# Vacancy hops under a voltage ramp: comments on the time increment

**The result.** A configuration can leave by events $i$ with rates $k_i(t)$, whose sum is $K(t)>0$. At time $t$ a kinetic Monte Carlo run draws $u$ uniformly from $(0,1)$, solves

$$\int_t^{t+\Delta t}K(s)\,ds=-\ln u$$

for $\Delta t$, and picks event $i$ with probability $k_i(t+\Delta t)/K(t+\Delta t)$.

**The question.** A model of oxygen-vacancy drift in an HfO₂ film has one vacancy, of assumed charge $q=2e$, in a film of thickness $L=$ 5 nm at $T=$ 300 K. The voltage rises from zero as $V=rt$ with $r=$ 1 V/s. How does the median voltage of the first hop respond if

- (a) the ramp rate becomes 10 V/s,
- (b) the thickness becomes 10 nm,
- (c) the temperature becomes 320 K, or
- (d) the ramp starts at 1 V instead of zero?

Each change is made alone.

## Comments on the result

**1. Beside "survival".** Let $S(\tau)$ be the probability that no event occurs between $t$ and $t+\tau$. Surviving a further $d\tau$ has probability $1-K(t+\tau)\,d\tau$, so $dS/d\tau=-K(t+\tau)S$. With $S(0)=1$,

$$S(\tau)=\exp\left[-\int_t^{t+\tau}K(s)\,ds\right].$$

**2. Beside "$-\ln u$".** Because $K>0$, the integral grows with $\tau$. Hence $\Delta t>\tau$ holds precisely when $u<S(\tau)$, which has probability $S(\tau)$. The drawn times therefore have the required distribution. A solution exists for every $u$ if the integral grows without bound.

**3. Beside "$k_i(t+\Delta t)$".** The probability density for event $i$ to come first, at delay $\tau$, is $k_i(t+\tau)S(\tau)$. Dividing by the sum over events, $K(t+\tau)S(\tau)$, cancels $S$ and leaves the rates at the moment of the event.

**4. The integral for the ramp.** The field $V/L$ is taken as uniform, and hops go along it ($+$) or against it ($-$) over an assumed distance $a=$ 0.3 nm. With the saddle point halfway,

$$k_\pm=\nu\exp\left[-\frac{E\mp qaV/(2L)}{k_BT}\right],$$

where $E=$ 0.9 eV and $\nu=$ 10¹³ s⁻¹ are assumed. Define

$$k_0=\nu e^{-E/(k_BT)},\qquad V_0=\frac{2Lk_BT}{qa}.$$

Then $K=2k_0\cosh(V/V_0)$. Integrating over time with $dt=dV/r$, from a voltage $V_s$ to the hop voltage $V_h$, gives

$$\frac{2k_0V_0}{r}\left[\sinh\frac{V_h}{V_0}-\sinh\frac{V_s}{V_0}\right]=-\ln u,$$

$$V_h=V_0\,\mathrm{asinh}\left[\sinh\frac{V_s}{V_0}+x\right],\qquad x=\frac{r(-\ln u)}{2k_0V_0}.$$

The median follows from $u=1/2$. For the original ramp, $V_s=0$ and $V_0=$ 0.431 V, so $V_h=$ 2.31 V, reached after 2.31 s.

**5. What freezing the rates would do.** Keeping $K$ at its value for $t=0$ would give a median delay of $\ln 2/(2k_0)=$ 45.6 s. Choosing the direction with the rates at $t=0$ would make both directions equally likely. At the median hop voltage the correct probability of a hop against the field is $1/(1+e^{2V_h/V_0})=$ 2.23 × 10⁻⁵.

**6. Where the event rate peaks.** The density of first-event times is $f=KS$, with $df/dt=(K'-K^2)S$. An interior maximum therefore requires $K'=K^2$.

For first-order desorption of independent particles, without readsorption, take $K=\nu_d e^{-E_d/(k_BT)}$ with constant $\nu_d$ and $E_d$, and $T=T_0+bt$ with $b>0$. Then $K'=K\,bE_d/(k_BT^2)$, and the condition becomes Redhead's:

$$\frac{E_d}{k_BT_p^2}=\frac{\nu_d}{b}\,e^{-E_d/(k_BT_p)}.$$

Multiplied by $T_p^2$, the left side is constant and the right side rises with $T_p$, so there is one crossing. It is the maximum of the mean desorption rate if $T_p>T_0$.

For the voltage ramp from zero, put $y=\sinh(V/V_0)$ and $c=r/(2k_0V_0)$. The same condition reads $y^2-cy+1=0$. For $c>2$ the density rises between the two roots and falls after the larger one, so its local maximum lies at

$$V_p=V_0\,\mathrm{asinh}\frac{c+\sqrt{c^2-4}}{2}.$$

Here $c=$ 153 and $V_p=$ 2.47 V.

## Responses, by reasoning

**(a) Faster ramp: the hop voltage rises.** The rates at a given voltage are unchanged, but the vacancy spends one tenth of the time there. The integral must be completed at higher voltage. In the formula, $x$ grows tenfold. Since $d\,\mathrm{asinh}\,x/d\ln x=x/\sqrt{1+x^2}<1$, the rise is less than $V_0\ln 10=$ 0.992 V.

**(b) Thicker film: the hop voltage rises, but less than twofold.** At each voltage the field is halved, which lowers $K$ and delays the hop. If the ramp went on to twice the old hop voltage, the film would pass through the old fields at half the speed. The integral would then be $2\ln 2$, more than required. The hop voltage thus lies between the old value and its double, and the field at the hop is lower than before.

**(c) Hotter film: the hop voltage falls.** Both rates rise with temperature at every voltage for which $qaV/(2L)<E$. At the original hop voltage this work is 0.138 eV, below the barrier, so the integral reaches $\ln 2$ earlier. For the size, note that $V_0\propto T$ and $d\ln x/d\ln T=-(1+E/(k_BT))$. Therefore

$$\frac{dV_h}{dT}=\frac{V_0}{T}\left[\mathrm{asinh}\,x-\left(1+\frac{E}{k_BT}\right)\frac{x}{\sqrt{1+x^2}}\right].$$

The slope at 300 K is −0.0437 V/K. Multiplied by the temperature change, it gives a linear estimate of −0.875 V for the shift.

**(d) Higher starting voltage: the hop voltage rises, but the delay shrinks.** The part of the integral below $V_s$ is missing and must be made up at higher voltage. Yet at each elapsed time the voltage and $K$ are larger than before, so the hop comes sooner after the start. The slope of $\mathrm{asinh}$ decreases for positive arguments, which bounds the voltage rise by

$$\frac{V_0\sinh(V_s/V_0)}{\sqrt{1+x^2}},$$

or 0.0205 V.

## Responses, by calculation

The formula of comment 4 gives these medians, with $k_0$, $V_0$ and $x$ recomputed for each change:

| Condition | Median hop voltage (V) | Shift (V) |
|---|---:|---:|
| original ramp | 2.31 | 0 |
| (a) ramp rate 10 V/s | 3.30 | 0.992 |
| (b) thickness 10 nm | 4.02 | 1.71 |
| (c) temperature 320 K | 1.43 | −0.875 |
| (d) start at 1 V | 2.33 | 0.0200 |

All four signs agree with the reasoning, and the shifts in (a), (b) and (d) respect their bounds. In (b) the field at the hop falls from 0.461 to 0.402 V/nm. In (d) the median delay falls from 2.31 to 1.33 s. These values belong to the model with its assumed charge, barrier, attempt frequency and hop distance.

The survival probability $S$ is plotted against the voltage reached in ramps from zero, for the original conditions (1 V/s, 5 nm, 300 K) and for changes (a), (b) and (c), each made alone. Each curve crosses 1/2 at its median hop voltage. The crossing lies to the left of the original one for the hotter film and to the right for the faster ramp and, farther still, the thicker film.

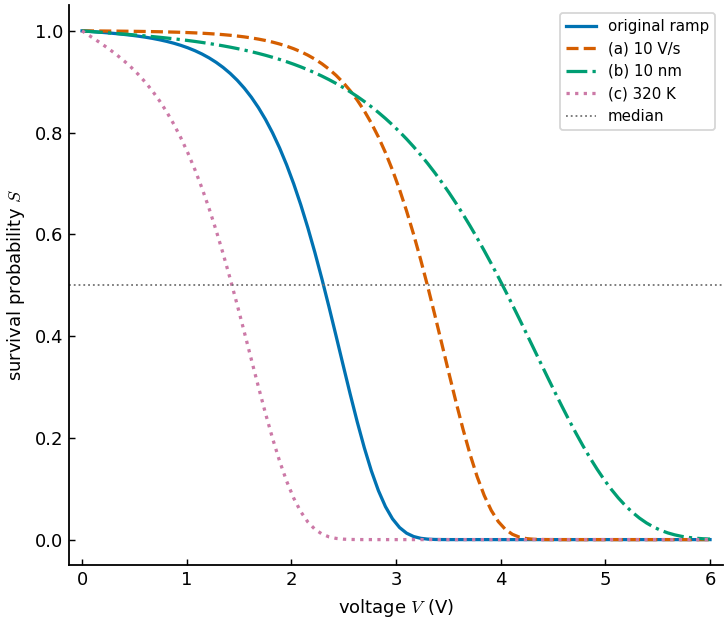

